**Student:** I have two scanning electron microscope (SEM) scans of one resist line, the second with twice the pixel spacing along the line. Every edge position in them carries a detection error. How do I get from the scatter of those positions to the roughness of the line itself?

**Lecturer:** We first fix what is measured. The line runs along $y$, and a scan returns one position per edge in each row $y_j=jd$, where $j$ is an integer and $d$ is the sampling step. Angle brackets denote an average over an ensemble of line segments and detection errors, and roughness means one standard deviation. For a single edge I take four premises.

1. The true edge $x(y)$, measured from its mean straight position, is a stationary random function with zero mean and covariance $G(u)=\langle x(y)\,x(y+u)\rangle$. Its variance is $\sigma_{\rm true}^2=G(0)$, and the sum of $|G(\ell d)|$ over all integers $\ell$ is finite.
2. The scan samples the edge at points, without averaging along the line, and adds an error. The measured position is $m_j=x_j+e_j$, with $x_j=x(y_j)$.
3. The errors have zero mean and a common variance $s_n^2$, where the subscript stands for noise. They are independent from row to row, so $\langle e_je_{j'}\rangle=s_n^2\delta_{jj'}$, with $\delta$ the Kronecker symbol.
4. The errors are independent of the true edge, so $\langle x_je_{j'}\rangle=0$ for all $j$ and $j'$.

**Student:** If the errors have zero mean, why don't they average away over a long line?

**Lecturer:** They average away in the mean position, but roughness comes from a mean square. Multiply two measured positions $\ell$ rows apart and average:

$$C_\ell\equiv\langle m_jm_{j+\ell}\rangle=\langle x_jx_{j+\ell}\rangle+\langle x_je_{j+\ell}\rangle+\langle e_jx_{j+\ell}\rangle+\langle e_je_{j+\ell}\rangle .$$

Premise 4 removes the two middle terms, premise 1 turns the first into $G(\ell d)$, and premise 3 gives the last:

$$C_\ell=G(\ell d)+s_n^2\,\delta_{\ell0}. \tag{1}$$

The errors raise the covariance at zero lag and leave every other lag unchanged. The value at zero lag is the measured variance, $C_0=\sigma_{\rm measured}^2$, so for one edge

$$\boxed{\sigma_{\rm true}^2=\sigma_{\rm measured}^2-s_n^2}. \tag{2}$$

**Student:** Have you slipped in a Gaussian distribution? And why can't I subtract the standard deviations themselves?

**Lecturer:** The calculation used means and second moments, so it holds for any distribution that meets the premises. Subtracting standard deviations would amount to writing $\sigma_{\rm measured}^2=\sigma_{\rm true}^2+2\sigma_{\rm true}s_n+s_n^2$. The middle term would require $\langle x_je_j\rangle=\sigma_{\rm true}s_n$, whereas premise 4 sets that average to zero.

**Student:** Then where does a flat floor in the spectrum come from? Equation (1) has a spike.

**Lecturer:** The floor is the Fourier transform of the spike. Let $f$ be the spatial frequency in cycles per unit length, and define the two-sided power spectral density (PSD) of the sampled edge by

$$S_m(f)=d\sum_{\ell=-\infty}^{\infty}C_\ell\,e^{-2\pi i f\ell d}. \tag{3}$$

The sum converges by premise 1, and $S_m$ has the dimension of length cubed. It repeats with period $1/d$, so we keep one period, the band $|f|\le f_N$, where $f_N=1/(2d)$ is the Nyquist frequency. To check the normalisation, integrate one term over the band:

$$d\int_{-f_N}^{f_N}e^{-2\pi i f\ell d}\,df=\frac{\sin\pi\ell}{\pi\ell}=0\quad(\ell\ne0).$$

For $\ell=0$ the same expression equals 1, so the area under the PSD is the variance:

$$\int_{-f_N}^{f_N}S_m(f)\,df=C_0. \tag{4}$$

Now insert (1) into (3), and call $S_x$ the same transform of $G(\ell d)$, which is the PSD of the true edge at the sampled points. The error term sits at $\ell=0$, where the exponential is 1 at every frequency:

$$\boxed{S_m(f)=S_x(f)+s_n^2\,d}. \tag{5}$$

A contribution that does not depend on frequency is called white.

**Student:** I distrust that factor $d$. Why should an error made within one row know how far away the next row is?

**Lecturer:** Its variance does not depend on that distance, but its density does. The variance $s_n^2$ is spread evenly over a band of width $2f_N=1/d$, so the height must be $s_n^2d$. Integrating (5) over the band subtracts height times width, $(s_n^2d)(1/d)=s_n^2$, and returns (2). In the one-sided convention, negative frequencies are folded onto positive ones. The floor is then $2s_n^2d$ over a width $1/(2d)$, and its area is again $s_n^2$.

**Student:** Your sums are infinite. My scan has $N$ rows, and I must subtract a mean estimated from those same rows. Does the correction survive?

**Lecturer:** It survives for expectation values. Take $N\ge2$, let a bar denote the mean over the rows $j=0,\dots,N-1$, and define the sample variance

$$V_m=\frac{1}{N-1}\sum_j(m_j-\bar m)^2 ,$$

with $V_x$ defined likewise for the true edge. Write $m_j-\bar m=(x_j-\bar x)+(e_j-\bar e)$ and square it. The cross term has zero expectation by premise 4. Premise 3 gives $\langle\bar e^2\rangle=s_n^2/N$, and hence

$$\Big\langle\sum_j(e_j-\bar e)^2\Big\rangle=\sum_j\langle e_j^2\rangle-N\langle\bar e^2\rangle=(N-1)s_n^2 .$$

Dividing by $N-1$ gives

$$\langle V_m\rangle=\langle V_x\rangle+s_n^2. \tag{6}$$

If you divide by $N$ instead, the amount to subtract is $s_n^2(1-1/N)$.

The floor survives as well. At the frequencies $k/(Nd)$, with $k=0,\dots,N-1$, define the periodogram

$$P_k=\frac dN\,\Big|\sum_j(m_j-\bar m)\,e^{-2\pi i jk/N}\Big|^2 .$$

By periodicity, the values with $k>N/2$ represent the negative frequencies. Removing the mean makes $P_0=0$. For $k\ne0$ the phase factors sum to zero, so the mean drops out, and the errors add to $\langle P_k\rangle$ the amount

$$\frac dN\sum_{j,j'}s_n^2\,\delta_{jj'}\,e^{-2\pi i(j-j')k/N}=s_n^2d .$$

There are $N-1$ such bins, each of width $1/(Nd)$, so their area is the same $s_n^2(1-1/N)$.

**Student:** Equation (6) has $\langle V_x\rangle$ in it. Is that really $\sigma_{\rm true}^2$?

**Lecturer:** The two differ by a term that we can calculate. The double sum in $\langle\bar x^2\rangle$ has $N$ diagonal terms and $2(N-\ell)$ terms at each separation $\ell\ge1$. Using $\sum_j(x_j-\bar x)^2=\sum_jx_j^2-N\bar x^2$ gives

$$\langle V_x\rangle=\sigma_{\rm true}^2-\frac{2}{N(N-1)}\sum_{\ell=1}^{N-1}(N-\ell)\,G(\ell d).$$

The last term contains no $s_n$, so subtracting the noise leaves it in place. Its magnitude is at most $2/(N-1)$ times the sum of $|G(\ell d)|$, so by premise 1 it tends to zero as $N$ grows. From here on I work with ensemble averages.

**Student:** Now the width. It is a difference of two edge positions, so shouldn't the two errors cancel?

**Lecturer:** That depends on how the two errors are related, so we need another premise.

5. The left and right edges, L and R, each obey premises 1 to 4 with the same $s_n$. The true edges are jointly stationary, with an absolutely summable cross-covariance. The errors on either edge are independent of the errors on the other and of both true edges.

With both positions counted in the same direction, the measured width deviates from its mean by

$$w_j=m_j^{\rm R}-m_j^{\rm L}=(x_j^{\rm R}-x_j^{\rm L})+\eta_j,\qquad \eta_j=e_j^{\rm R}-e_j^{\rm L}.$$

The width error has the covariance

$$\langle\eta_j\eta_{j'}\rangle=\langle e_j^{\rm R}e_{j'}^{\rm R}\rangle+\langle e_j^{\rm L}e_{j'}^{\rm L}\rangle-\langle e_j^{\rm R}e_{j'}^{\rm L}\rangle-\langle e_j^{\rm L}e_{j'}^{\rm R}\rangle=2s_n^2\,\delta_{jj'} .$$

The minus signs stand on the mixed terms, and premise 5 makes those vanish. The width therefore obeys premises 1 to 4 with $2s_n^2$ in place of $s_n^2$. Its two-sided floor is $2s_n^2d$, and

$$\boxed{\sigma_{w,\rm true}^2=\sigma_{w,\rm measured}^2-2s_n^2}. \tag{7}$$

This factor 2 counts edges, so a one-sided width spectrum has the floor $4s_n^2d$.

**Student:** But the two edges of one line could wander together. Wouldn't that spoil the factor 2?

**Lecturer:** Correlation of the true edges changes the true width roughness. If both edges have variance $\sigma_{\rm true}^2$ and their correlation coefficient within a row is $c$, expanding the square of their difference gives

$$\sigma_{w,\rm true}^2=2\sigma_{\rm true}^2(1-c). \tag{8}$$

The covariance of $\eta_j$ does not contain $c$, so (7) stands. Correlation of the errors is what changes the correction. If premise 5 is relaxed to $\langle e_j^{\rm R}e_{j'}^{\rm L}\rangle=\rho\,s_n^2\delta_{jj'}$, the same four terms add up to $2s_n^2(1-\rho)\delta_{jj'}$. The cancellation you expected is the case $\rho=1$, a common shift of both edges in a row, and (7) is the case $\rho=0$.

**Student:** Then let me use my second scan. If the floor is proportional to the step, won't the coarse scan show more variance, so that the difference gives me $s_n^2$?

**Lecturer:** State first what stays fixed between the scans.

6. The coarse scan has step $2d$ and obeys the same premises with the same $s_n$. The spacing of the rows changes, and the detection within a row does not.

Let a prime mark the coarse scan. Equation (1) gives $C'_\ell=G(2\ell d)+s_n^2\delta_{\ell0}=C_{2\ell}$, so $C'_0=C_0$, and the difference you propose is zero. To see the same thing in the spectrum, note that shifting $f$ by $1/(2d)$ multiplies term $\ell$ of (3) by $(-1)^\ell$. Adding the shifted series to the original cancels the odd terms and doubles the even ones:

$$S_m(f)+S_m\!\Big(f+\frac1{2d}\Big)=2d\sum_{\ell}C_{2\ell}\,e^{-2\pi i f\ell(2d)}=S'_m(f). \tag{9}$$

The coarse band is $|f|\le1/(4d)$, and (9) says that the outer half of the fine band is folded into it. This folding is called aliasing. Two floors of height $s_n^2d$ add to $2s_n^2d$ on a band half as wide, so the area to subtract is the same in both scans.

**Student:** So I still lack $s_n$. Can't I read the floor at the Nyquist frequency and divide by the step?

**Lecturer:** That gives an upper bound. By the Wiener–Khinchin theorem the PSD of a stationary sequence is non-negative, so $S_x\ge0$, and (5) gives $S_m(f)/d\ge s_n^2$ at every frequency. The premises so far cannot fix $s_n$ from the measured covariances. Take a variance $v<s_n^2$ away from the errors and give it to an independent component of the true edge whose covariance vanishes at distances of $d$ and beyond. Then $G(0)$ rises by $v$, $s_n^2$ falls by $v$, and every $C_\ell$ in both scans stays the same. To separate the two using these covariances, we add a premise about the edge.

7. The true covariance is exponential, $G(u)=\sigma_{\rm true}^2e^{-|u|/\xi}$, with a correlation length $\xi>0$.

Put $q=e^{-d/\xi}$ and $\theta=2\pi fd$. The positive and negative lags in $S_x$ each form a geometric series, convergent because $q<1$:

$$S_x=\sigma_{\rm true}^2d\left[1+\frac{qe^{-i\theta}}{1-qe^{-i\theta}}+\frac{qe^{i\theta}}{1-qe^{i\theta}}\right]=\sigma_{\rm true}^2d\,\frac{1-q^2}{1-2q\cos\theta+q^2}.$$

At the Nyquist frequency $\theta=\pi$, and the fraction becomes $(1-q)/(1+q)=\tanh(d/2\xi)$. Equation (5) then gives

$$\frac{S_m(f_N)}{d}=s_n^2+\sigma_{\rm true}^2\tanh\frac{d}{2\xi}. \tag{10}$$

If you subtract this whole reading from the measured variance, you are left with $\sigma_{\rm true}^2[1-\tanh(d/2\xi)]$. You have removed part of the real roughness, and since the hyperbolic tangent increases with its argument, you remove more in the coarse scan.

**Student:** What can I use instead, if both the variance and the end of the spectrum mix edge and noise?

**Lecturer:** Use the covariances at nonzero lag, which by (1) contain no error term. Neighbouring rows give $C_1=\sigma_{\rm true}^2q$ in the fine scan and $C'_1=\sigma_{\rm true}^2q^2$ in the coarse one. Their ratio is $q$, and $C_1^2/C'_1$ is $\sigma_{\rm true}^2$. Therefore

$$\xi=\frac{d}{\ln(C_1/C'_1)},\qquad s_n^2=C_0-\frac{C_1^2}{C'_1}. \tag{11}$$

This extrapolates the true covariance back to zero lag and assigns the excess there to the errors. Since $C'_1=C_2$, the second lag of the fine scan would serve equally well.

The edge results (2) and (5) rest on premises 1 to 4, and the width result (7) also needs premise 5. The comparison of the two scans adds premise 6, and the formulas (10) and (11) add premise 7.

**Student:** Show me with numbers that both scans then give the same line.

**Lecturer:** Take a model resist line with the exponential covariance assumed, scanned at steps of 2 nm and 4 nm. The following readings are made up, are treated as ensemble averages, and apply to either edge. In both scans the measured variance is 2.25 nm² for an edge and 3.80 nm² for the width. The covariance of neighbouring rows is 1.30 nm² in the fine scan and 1.17 nm² in the coarse scan.

Equation (11) gives $\xi$ = 19.0 nm and $s_n^2$ = 0.806 nm², so $s_n$ = 0.898 nm. Equations (2), (5), (7) and (10), each taken with the step of its own scan, give the following values, with all spectra two-sided.

| Quantity | Fine scan | Coarse scan |
|---|---|---|
| Nyquist frequency (nm⁻¹) | 0.250 | 0.125 |
| Edge floor (nm³) | 1.61 | 3.22 |
| Width floor (nm³) | 3.22 | 6.44 |
| Area under the edge floor (nm²) | 0.806 | 0.806 |
| Corrected edge roughness (nm) | 1.20 | 1.20 |
| Corrected width roughness (nm) | 1.48 | 1.48 |
| Measured edge PSD at the Nyquist frequency (nm³) | 1.76 | 3.83 |
| Edge roughness if that value is taken as the floor (nm) | 1.17 | 1.14 |

The last row is your Nyquist reading, which falls below the corrected roughness in both scans and falls further in the coarse one. Subtracting the actual floor, which doubles while its band halves, gives one answer for both.

The plot below shows the measured edge PSD of each scan from a quarter of its own Nyquist frequency up to that frequency, with $\sigma_{\rm true}$ = 1.20 nm, $\xi$ = 19.0 nm and $s_n$ = 0.898 nm in both. Each spectrum falls towards its floor without reaching it: the fine scan ends at 1.76 nm³ over a floor of 1.61 nm³, and the coarse scan at 3.83 nm³ over a floor of 3.22 nm³. The remaining gap is the PSD of the true edge, which your Nyquist reading would count as noise.

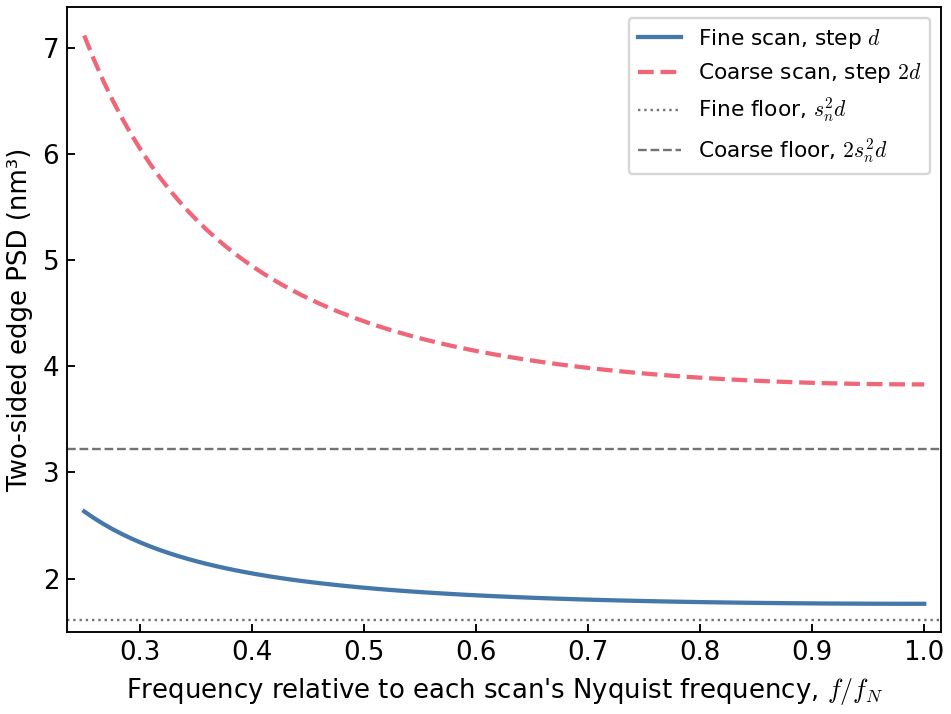

The edge roughness of the model line drops from a measured 1.50 nm to 1.20 nm, and its width roughness from 1.95 nm to 1.48 nm. By (8) these corrected values correspond to an edge correlation $c$ = 0.24. Left uncorrected, the scans would overstate the edge roughness by 25% and the width roughness by 32%.